Question: How far forward does a sputtered atom get in N collisions with the gas?

An aluminium atom leaves a sputter target and moves through argon at 1 Pa. I model both kinds of atom as hard spheres, and I want the mean distance that the atom advances along its starting direction up to its Nth collision. The formula I am trying to derive is

λ(1 − cᴺ)/(1 − c),

where λ is the mean free path and c is the mean cosine of the deflection angle. Why may the cosines of successive deflections be multiplied, when each deflection starts from a different direction in three dimensions? Hard spheres scatter isotropically in the centre-of-mass frame, so why is c not zero? In what sense is the result a thermalisation distance, and what does it come to for N = 4?

Answer

The formula holds when c is the mean deflection cosine in the rest frame of the gas, N is a number fixed in advance, and the displacement is measured to the point where the Nth collision takes place. The derivation needs the distribution of one flight length, the mean effect of one collision on the direction, and a rule for combining successive collisions. The same collision law then gives the mean energy, which connects N with thermalisation.

1. Premises and conventions

P1. The gas is uniform, ideal and unbounded, with pressure p, temperature T and number density n = p/(k_B T), where k_B is Boltzmann's constant. There are no absorbing walls. An atom that turns round and passes behind its starting plane stays in the average, with a negative displacement.

P2. Each gas atom is at rest until it is struck. The temperature therefore enters the motion through n alone.

P3. The gas is dilute and has no memory. On every flight the centres of the gas atoms ahead are distributed independently and uniformly, whatever has happened before. Collisions involve two atoms at a time and count as point events on the scale of a flight.

P4. The atoms are smooth hard spheres that obey classical mechanics and collide elastically. The sputtered atom has mass m, a gas atom has mass M, and the mass ratio is A = M/m. The centres are a distance d apart at contact, so d is the sum of the two radii, and d does not depend on speed. No force acts between collisions.

P5. The sputtered atom starts at the origin with kinetic energy E₀, moving along the unit vector ẑ.

Flights and collisions are numbered so that flight k ends in collision k. The length of flight k is ℓₖ. The unit vector along the velocity after collision k is uₖ, and u₀ = ẑ. Flight k thus runs along uₖ₋₁, and the position of the Nth collision is

r(N) = ℓ₁u₀ + ℓ₂u₁ + … (N terms) = Σ ℓₖuₖ₋₁, k = 1 … N.   (1)

This sum contains N flights but N − 1 deflections, because the Nth deflection acts after the atom has reached r(N).

Angle brackets denote an average over many atoms launched in the same way. The quantity to be found is

Z(N) = ⟨r(N)·ẑ⟩.   (2)

The deflection angle in the rest frame of the gas is θ, and that in the centre-of-mass frame is χ. The symbol c means ⟨cos θ⟩.

2. The length of one flight

By P4 the moving atom strikes a gas atom if the centre of that atom lies within a distance d of its line of flight. The cross-section is therefore σ = πd². Over a path element dℓ the atom sweeps out a volume σ dℓ. The gas atoms are at rest (P2), so by P3 the probability that this volume contains a centre is nσ dℓ.

Let S(ℓ) be the probability of travelling a distance ℓ without a collision. To survive to ℓ + dℓ, the atom has to survive to ℓ and then cross an empty element. These events are independent by P3, so

S(ℓ + dℓ) = S(ℓ)(1 − nσ dℓ).

Hence dS/dℓ = −nσS. With S(0) = 1 the solution is

S(ℓ) = exp(−ℓ/λ),   λ = 1/(nσ) = k_B T/(πd²p).   (3)

The probability density of the flight length is −dS/dℓ = exp(−ℓ/λ)/λ. Multiplying it by ℓ and by ℓ², and integrating by parts from 0 to ∞, gives

⟨ℓ⟩ = λ,   ⟨ℓ²⟩ = 2λ².   (4)

Neither the speed nor the direction nor the position appears in (3). Every flight therefore has the same length distribution, independent of all that precedes it. This includes the first flight, since the argument did not require the flight to begin at a collision.

3. The geometry of one collision

Let the atom arrive with speed v along the unit vector u. The impact parameter b is the distance of the gas atom's centre from the line of flight, and φ is the azimuth of the deflection about that line. By P3 the struck centre is distributed uniformly over a disc of radius d. It follows that φ is uniform between 0 and 2π, that b has the density 2b/d² between 0 and d, and that the two are independent. Equivalently, b²/d² is uniform between 0 and 1.

Let q be the unit vector from the centre of the moving atom to the centre of the gas atom at contact, and let ψ be the angle between u and q. The contact triangle gives sin ψ = b/d. For smooth spheres the impulse lies along q, so the component of the relative velocity perpendicular to q is unchanged. An elastic collision preserves the magnitude of the relative velocity, so the component along q is reversed. The relative velocity thus changes from vu to vw, with the unit vector

w = u − 2 cos ψ q.

The centre-of-mass deflection χ is the angle between u and w. Writing x for its cosine,

x = cos χ = u·w = 1 − 2 cos²ψ = 2b²/d² − 1.   (5)

Since b²/d² is uniform between 0 and 1, x is uniform between −1 and 1, with density 1/2. Together with the uniform azimuth, this is isotropic scattering in the centre-of-mass frame, and ⟨cos χ⟩ = 0.

The flights, however, are laid out in the rest frame of the gas. In that frame the centre of mass moves with velocity mvu/(m + M) = vu/(1 + A). Relative to the centre of mass, the sputtered atom carries the fraction M/(m + M) = A/(1 + A) of the relative velocity. Adding the two parts gives its velocity after the collision:

v′ = v(u + Aw)/(1 + A).   (6)

The squared length of u + Aw is 1 + A² + 2Ax, and its component along u is 1 + Ax. The ratio of the kinetic energies after and before the collision, and the cosine of the deflection in the gas frame, are therefore

E′/E = (1 + A² + 2Ax)/(1 + A)²,   (7)

cos θ = g(x) = (1 + Ax)/√(1 + A² + 2Ax).   (8)

The denominator of (8) vanishes for A = 1 and x = −1, an event of probability zero that does not affect the averages.

The speed v has cancelled from (8). The distribution of θ is thus the same at every collision, although the atom is slowing down. Moreover, the centre-of-mass velocity is parallel to u, so adding it leaves the azimuth unchanged: φ is uniform and independent of θ in the gas frame too.

4. The mean deflection cosine

Averaging (8) over x gives

c = (1/2) ∫ (1 + Ax)/√(1 + A² + 2Ax) dx, x from −1 to 1.

Substitute s = √(1 + A² + 2Ax). Then

x = (s² − 1 − A²)/(2·A),   dx = s ds/A,   1 + Ax = (s² + 1 − A²)/2,

and s runs from |A − 1| to A + 1. The factor s in dx cancels the square root, which leaves

c = (1/(4·A)) ∫ (s² + 1 − A²) ds = (1/(4·A)) [s³/3 + (1 − A²)s],

with the bracket evaluated between those limits. The absolute value in the lower limit separates two cases.

For A ≥ 1 the limits differ by 2, and their cubes differ by (A + 1)³ − (A − 1)³ = 6·A² + 2. The bracket is 2·A² + 2/3 + 2(1 − A²) = 8/3, so

c = 2/(3·A)   for A ≥ 1.   (9)

For A ≤ 1 the limits differ by 2·A, and their cubes differ by (1 + A)³ − (1 − A)³ = 6·A + 2·A³. The bracket is 2·A + 2·A³/3 + 2·A(1 − A²) = 4·A − 4·A³/3, so

c = 1 − A²/3   for A ≤ 1.   (10)

Both expressions give 2/3 at A = 1, and 0 < c < 1 for every finite positive A. This answers the question about isotropy: the forward motion of the centre of mass, the term u in (6), makes c positive although ⟨cos χ⟩ is zero. As A → ∞ the centre of mass comes to rest and c tends to zero.

5. The mean direction after k collisions

Consider collision k, and choose unit vectors e₁ and e₂ perpendicular to uₖ₋₁ and to each other. By the definition of the angles θₖ and φₖ of this collision, the new direction is

uₖ = cos θₖ uₖ₋₁ + sin θₖ (cos φₖ e₁ + sin φₖ e₂).   (11)

Take the average in two stages. In the first stage, hold fixed everything that happened before collision k, so that uₖ₋₁, e₁ and e₂ are fixed vectors, and average over θₖ and φₖ. The azimuth is uniform and independent of θₖ, and both cos φₖ and sin φₖ integrate to zero over a full turn. The sideways terms therefore drop out. The mean of cos θₖ is c whatever the earlier history was, by section 3. Thus

mean of uₖ for a given earlier history = c uₖ₋₁.   (12)

In the second stage, average over the earlier histories. By the law of total expectation, the average of a conditional mean is the overall mean, so

⟨uₖ⟩ = c⟨uₖ₋₁⟩.

Starting from u₀ = ẑ, induction on k gives

⟨uₖ⟩ = cᵏ ẑ.   (13)

This is why the cosines may be multiplied. For an individual atom, (11) shows that uₖ·ẑ is the product cos θₖ (uₖ₋₁·ẑ) plus a term that depends on the azimuth. That term has zero mean, and the product survives. No assumption of small angles has been made. Each uₖ is a unit vector, and the mean vector shrinks because the directions of different atoms spread apart.

6. The sum over the flights

The mean of the finite sum (1) is the sum of the means of its terms. In the term ℓₖuₖ₋₁, the direction is settled by collisions 1 to k − 1, and by section 2 the length ℓₖ is independent of them. The mean of the product therefore factorises, and (4) and (13) give

⟨ℓₖuₖ₋₁⟩ = ⟨ℓₖ⟩⟨uₖ₋₁⟩ = λcᵏ⁻¹ ẑ.   (14)

Every flight has the mean length λ, but flight k advances the atom along ẑ by λcᵏ⁻¹ on average. Summing from k = 1 to N,

Z(N) = λ(1 + c + c² + … + cᴺ⁻¹).   (15)

Multiply (15) by c and subtract the product from (15). The intermediate powers cancel in pairs, leaving (1 − c)Z(N) = λ(1 − cᴺ). Since c ≠ 1, the result is

Z(N) = λ(1 − cᴺ)/(1 − c).   (16)

For N = 1 this gives λ, the mean length of the undeflected first flight. For c → 0 it gives λ for every N ≥ 1, since the later flights then have no preferred direction. For c → 1 each term of (15) tends to λ, and Z(N) tends to Nλ, the value for N flights along a straight line.

Because 0 < c < 1, the power cᴺ decreases to zero as N grows. Z(N) therefore increases with N towards the limit

Λ = λ/(1 − c).   (17)

This is the transport length. To see the connection with the transport cross-section, define that cross-section by weighting each deflection with 1 − cos θ in the gas frame. It then equals σ⟨1 − cos θ⟩ = σ(1 − c), and the free path that belongs to it is 1/[nσ(1 − c)] = Λ. Inserting (9) and (10),

Λ = 3λA/(3·A − 2) for A ≥ 1,   Λ = 3λ/A² for A ≤ 1.

The part of the transport length still to be covered at the Nth collision is

Λ − Z(N) = Λcᴺ,   (18)

so each further flight reduces the remainder by the factor c.

Equation (14) also shows that the mean sideways displacement vanishes, so that ⟨r(N)⟩ = Z(N) ẑ. For an atom launched at an angle α to the target normal, the mean advance along that normal is consequently Z(N) cos α. For a distribution of launch directions it is Z(N)⟨cos α⟩. If the emission follows a cosine law, α has the density 2 cos α sin α between 0 and π/2, and ⟨cos α⟩ = 2/3. Since E₀ does not appear in (16), these results hold for any distribution of launch energies.

7. What the finite limit means

The mean position converges, but the individual atoms keep moving away from the origin. To prove this, square the relation r(k) = r(k − 1) + ℓₖuₖ₋₁ and average it, using (4) and the independence of ℓₖ from the earlier history:

⟨r(k)²⟩ = ⟨r(k − 1)²⟩ + 2λ² + 2λ⟨r(k − 1)·uₖ₋₁⟩.

By (1), r(k − 1) is the sum of the terms ℓⱼuⱼ₋₁ for j = 1 to k − 1. Between the directions uⱼ₋₁ and uₖ₋₁ lie k − j collisions. Applying (12) once for each of them gives ⟨ℓⱼuⱼ₋₁·uₖ₋₁⟩ = λcᵏ⁻ʲ. The sum over j is λ(c + c² + … + cᵏ⁻¹), and comparison with (15) shows that

⟨r(k)²⟩ − ⟨r(k − 1)²⟩ = 2λ²(1 + c + … + cᵏ⁻¹) = 2λZ(k).

Now add these increments from k = 1 to N, with r(0) = 0 and Z(k) = Λ(1 − cᵏ). The powers of c form another geometric series, and

⟨r(N)²⟩ = 2λΛ[N − c(1 − cᴺ)/(1 − c)].   (19)

For large N the mean square distance grows by 2λΛ per collision, without bound. Thus Λ locates the centre of a spreading cloud of collision points. It is not a maximum range.

8. The connection with thermalisation

Average the energy ratio (7) over x. Since ⟨x⟩ = 0, the mean fraction of the energy kept in one collision is

η = (1 + A²)/(1 + A)².   (20)

The identities 1 − η = 2·A/(1 + A)² and η − 1/2 = (A − 1)²/[2(1 + A)²] show that 1/2 ≤ η < 1. The ratio (7) depends on the x of the current collision and not on the earlier history. The two-stage average of section 5 therefore applies again, and the mean energy just after the Nth collision is

⟨E(N)⟩ = E₀ηᴺ.   (21)

Under P2 this energy decreases towards zero, so thermalisation has to be defined by a threshold. Take the threshold Eₜ = (3/2)k_B T, the mean translational energy of an atom of an ideal gas at temperature T, and suppose E₀ > Eₜ. Define Nₜ as the smallest whole number for which ⟨E(Nₜ)⟩ ≤ Eₜ. Taking logarithms in (21),

Nₜ = smallest whole number ≥ ln(E₀/Eₜ)/ln(1/η).   (22)

With this convention, the mean forward thermalisation distance of the model is Z(Nₜ).

The distance covered and the energy lost can be related directly. Put γ = ln c/ln η, which is positive because both logarithms are negative. Then cᴺ = (ηᴺ)^γ, and (16) and (21) combine to give

Z(N) = Λ[1 − (⟨E(N)⟩/E₀)^γ].   (23)

At N = Nₜ the energy ratio is at most Eₜ/E₀, so

Λ[1 − (Eₜ/E₀)^γ] ≤ Z(Nₜ) < Λ.   (24)

Raising E₀ increases Nₜ logarithmically, but the mean forward thermalisation distance stays below Λ and tends to it as E₀/Eₜ → ∞.

9. Range of validity

The steps from (11) to (16) used three properties of the motion. Each flight has the mean length λ, whatever the earlier history. Each deflection has the mean cosine c, whatever the earlier history. The azimuth is uniform for any given deflection angle and history. Equation (16) holds for any scattering law with these properties and c ≠ 1, provided that every atom is followed through N flights. The limit (17) requires |c| < 1 in addition. Premises P1 to P5 supply all of these conditions, along with the particular values (3), (9), (10) and (20).

The condition that N be the same for all atoms was used in averaging (1) term by term. It cannot be dropped, as the following case shows. Take A > 1. Stop an atom at its first collision if its energy is then below ηE₀, and otherwise stop it at its second. By (7), the atoms that continue are those with x ≥ 0, so each outcome has probability 1/2. The mean advance to the stopping point is

λ + (λ/2) ∫ g(x) dx, x from 0 to 1.

Averaging (16) over the two values of N would instead give

[Z(1) + Z(2)]/2 = λ + λc/2 = λ + (λ/4) ∫ g(x) dx, x from −1 to 1.

The first expression exceeds the second by

(λ/4) ∫ [g(x) − g(−x)] dx, x from 0 to 1.

This is positive, because differentiating (8) gives

dg/dx = A²(A + x)/(1 + A² + 2Ax)^(3/2),

which is positive on the whole interval for A > 1. The atoms that keep more energy are also those deflected less, so selecting by energy selects by direction. Accordingly, (22) defines one collision count for the whole ensemble through its mean energy, and Z(Nₜ) refers to that count.

10. Numerical illustration: Al in Ar

Take p = 1 Pa, T = 300 K and N = 4, with the masses m = 26.98 amu for Al and M = 39.95 amu for Ar. The contact distance d = 0.3 nm and the launch energy E₀ = 5 eV are assumed parameters. The lengths and energies below are therefore those of the hard-sphere model with these parameters.

The gas density is n = 2.41 × 10²⁰ m⁻³ and the cross-section is σ = 0.283 nm². Equation (3) gives

λ = 14.6 mm.

The mass ratio is A = 1.481. This exceeds 1, so (9) applies, and together with (20) it gives

c = 0.450,   η = 0.519.

Equations (14), (16) and (21) give the mean advance on each flight, the running total, and the mean energy after the collision that ends the flight:

Flight 1: advance 14.6 mm, Z(1) = 14.6 mm, ⟨E(1)⟩ = 2.59 eV
Flight 2: advance 6.60 mm, Z(2) = 21.2 mm, ⟨E(2)⟩ = 1.35 eV
Flight 3: advance 2.97 mm, Z(3) = 24.2 mm, ⟨E(3)⟩ = 0.698 eV
Flight 4: advance 1.34 mm, Z(4) = 25.6 mm, ⟨E(4)⟩ = 0.362 eV

The transport length (17) is Λ = 26.6 mm. By (19), the root-mean-square distance of the fourth collision from the origin is 50.1 mm, which is larger than both Z(4) and Λ.

The threshold energy is Eₜ = 0.0388 eV. The mean energy after four collisions is still 9.3 times this value, so four collisions do not meet the thermalisation criterion. Equation (22) gives Nₜ = 8 and a mean forward thermalisation distance Z(Nₜ) = 26.6 mm. The flights after the fourth collision thus add 1.0 mm to the mean advance before the criterion is met.

The number of collisions N is varied in the plot, which shows the mean advance (16) and the root-mean-square distance from (19) as smooth curves through their values at whole N, for Al in Ar at p = 1 Pa, T = 300 K and d = 0.3 nm. The mean advance levels off at Λ = 26.6 mm and is already close to it at N = 4, well before the thermalisation criterion is met at Nₜ = 8. The root-mean-square distance keeps growing, because the cloud of collision points goes on spreading after its centre has almost stopped.

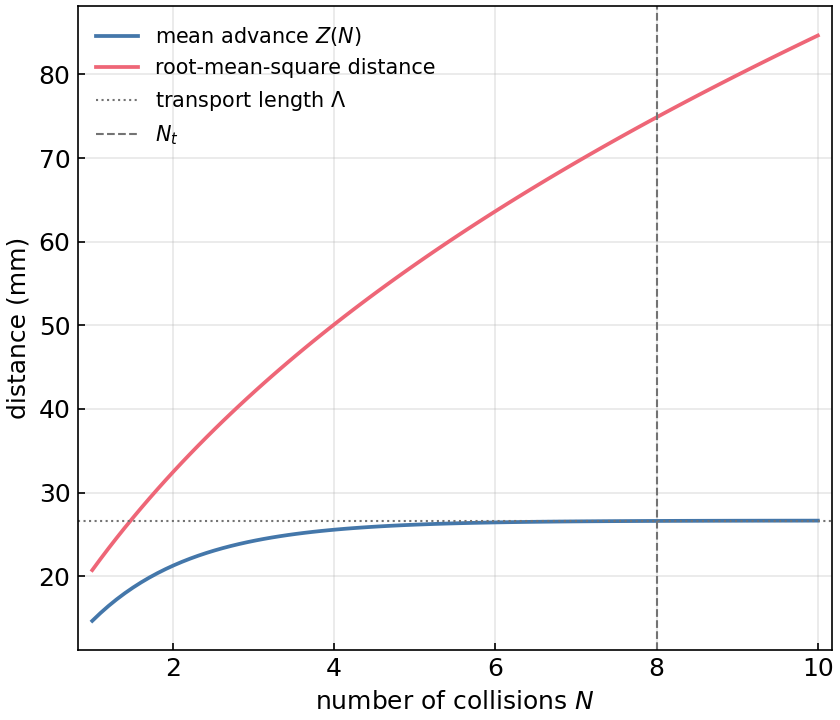

For the requested N = 4, the remaining fraction in (18) is c⁴ = 0.0411, and the mean forward distance is

Z(4) = λ(1 − c⁴)/(1 − c) = 1.74 λ = 25.6 mm,

which is 95.9 % of the transport length.